\section*{How a defect's level crossing responds to perturbations}

\subsection*{Counting rule}

Fix the nuclei (Born--Oppenheimer). A group of $k$ levels, separated from all others, is degenerate when its $k\times k$ Hamiltonian block is a multiple of the identity. This takes $k-1$ diagonal conditions and $\beta$ conditions per off-diagonal pair, where $\beta$ counts an element's real components. The total is the codimension
\begin{equation}
c=k-1+\beta\frac{k(k-1)}{2}=
\begin{cases}
(k-1)(k+2)/2, & \beta=1\ \text{(real)},\\
k^2-1, & \beta=2\ \text{(complex)},\\
(k-1)(2k+1), & \beta=4\ \text{(quaternionic)}.
\end{cases}
\end{equation}
Spin-free Hamiltonians with time-reversal symmetry are real; breaking that symmetry makes them complex, provided no other antiunitary symmetry remains. Spin--orbit coupling with time reversal and an odd electron number makes them quaternionic, with $k$ counting Kramers pairs, provided no spatial symmetry, such as a mirror plane, remains.

For $k=2$, $c=2,3,5$. Between different symmetry blocks the off-diagonal element vanishes, leaving $c=1$. With independent conditions, crossings in $d$ coordinates form a set of dimension $d-c$; for $c>d$ they are generically absent.

\subsection*{Model and question}

Three orthonormal dangling-bond orbitals surround a vacancy in a model semiconductor. The triangle's sides $r_i$, each opposite site $i$, are the three coordinates:
\begin{equation}
H=\begin{pmatrix}\delta&-t_3&-t_2\\-t_3&0&-t_1\\-t_2&-t_1&0\end{pmatrix},
\qquad t_i=t\exp\!\left(-\frac{r_i-r_0}{\ell}\right).
\end{equation}
Assume $t$ = 1 eV, $r_0$ = 0.4 nm and $\ell$ = 0.1 nm. At $\delta=0$, $r_i=r_0$, the levels are $-2t,t,t$. Of three independent electrons, two fill the lowest level, so the upper pair's splitting separates two energy surfaces.

In the basis $|+\rangle=(2,-1,-1)/\sqrt6$, $|-\rangle=(0,1,-1)/\sqrt2$, that pair obeys, to first order,
\begin{equation}\label{eq:block}
H_2=\begin{pmatrix}(2\delta+2t_2+2t_3-t_1)/3&(t_2-t_3)/\sqrt3\\(t_2-t_3)/\sqrt3&t_1\end{pmatrix}.
\end{equation}
For $\delta=0$ the crossings form the line $r_1=r_2=r_3$, the seam, of dimension $3-2=1$. How does each of the following changes, applied alone, affect the crossing?

\subsection*{1. A gate raises site 1 by $\delta$}

\emph{Reasoning.} $H$ stays real, so the seam survives but moves. The gate raises $|+\rangle$. Shortening $r_1$ raises $|-\rangle$ and lowers $|+\rangle$, restoring the crossing.

\emph{Calculation.} For $r_2=r_3=r_0$, mirror symmetry keeps $|-\rangle$ at energy $t_1$. The even block has diagonal elements $\delta,-t_1$ and coupling $-\sqrt2\,t$. It shares that eigenvalue when $t_1^2-\delta t_1-t^2=0$, so
\begin{equation}
r_1-r_0=-\ell\,\operatorname{arsinh}\frac{\delta}{2t}.
\end{equation}
For $\delta$ = 50 meV the shift is −2.50 pm.

\subsection*{2. Strain breaks the mirror}

\emph{Reasoning.} Hold $r_{2,3}=r_0\mp s/2$ and scan $r_1$. The codimension rises from 1 to 2, so the scan misses the seam and a gap opens.

\emph{Calculation.} The splitting of Eq.~\eqref{eq:block} is smallest at $2t_1=t_2+t_3$. To first order in $s/\ell$,
\begin{equation}
\Delta=\frac{2|t_2-t_3|}{\sqrt3}=\frac{2t|s|}{\sqrt3\,\ell}.
\end{equation}
For $s$ = 1 pm, $\Delta$ = 11.5 meV.

\subsection*{3. A magnetic field threads the triangle}

\emph{Reasoning.} Now $c=3$, so generically at most isolated crossings remain.

\emph{Calculation.} A normal field $B$ gives each hop around the ring a phase $\phi/3$, where $\phi=eBA/\hbar$ and $A$ is the area. At fixed spin projection the Zeeman shift cancels from the splitting. At $r_i=r_0$, $A=\sqrt3\,r_0^2/4$ and the levels are $-2t\cos[(\phi+2\pi m)/3]$, $m=0,\pm1$. For $|\phi|<\pi$,
\begin{equation}\label{eq:flux}
\Delta=2\sqrt3\,t\,|\sin(\phi/3)|.
\end{equation}
At 10 T, $\Delta$ = 1.22 meV.

No geometry with $0<|\phi|<\pi$ closes the gap. A double eigenvalue $E$ would give $H-E$ rank one, making $H_{12}H_{23}H_{31}$ real, whereas this product equals $-t_1t_2t_3\exp(i\phi)$.

\subsection*{4. Spin--orbit coupling is switched on}

\emph{Reasoning.} Assume the coupling respects no spatial symmetry, not even reflection in the triangle's plane. Then $c=5$ exceeds the three coordinates, so the seam should vanish.

\emph{Calculation.} Let each hop rotate the spin, with product $\exp(i\Theta\,\mathbf n\cdot\boldsymbol\sigma)$ around the ring; $\mathbf n$ is a unit vector, $\boldsymbol\sigma$ the Pauli matrices and $0\le\Theta<\pi$. Redefining each site's spin basis gives two copies of case 3, with $\phi=\pm\Theta$. For an assumed $\Theta$ = 0.03, Eq.~\eqref{eq:flux} separates the two upper Kramers pairs by 34.6 meV. Restoring the crossing requires all three components of $\Theta\mathbf n$ to vanish besides the two real conditions: five in all.

Compared with the unperturbed crossing, the gate only moves the zero of the splitting, to $r_1-r_0$ = −2.50 pm, whereas strain, field and spin--orbit coupling each leave a gap along a scan of $r_1$. The curves show the splitting of the full three-site model for $\delta$ = 50 meV, $s$ = 1 pm, $B$ = 10 T or $\Theta$ = 0.03, each applied alone, with $r_2=r_3=r_0$ except under strain. The field's gap of 1.22 meV is so small that its curve departs from the unperturbed one only near the tip.

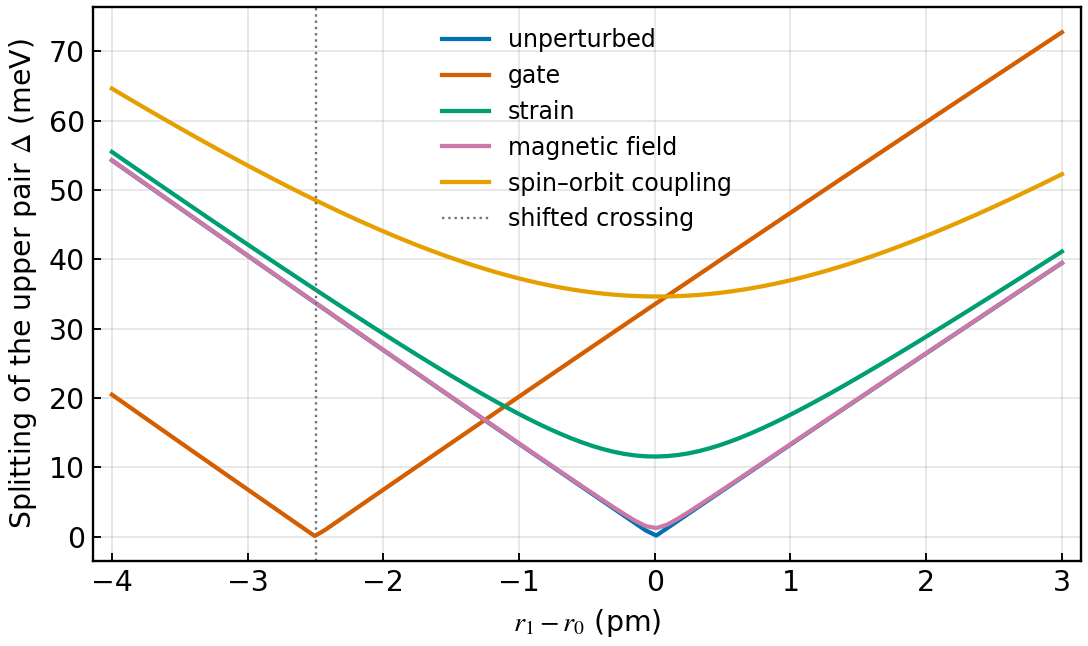

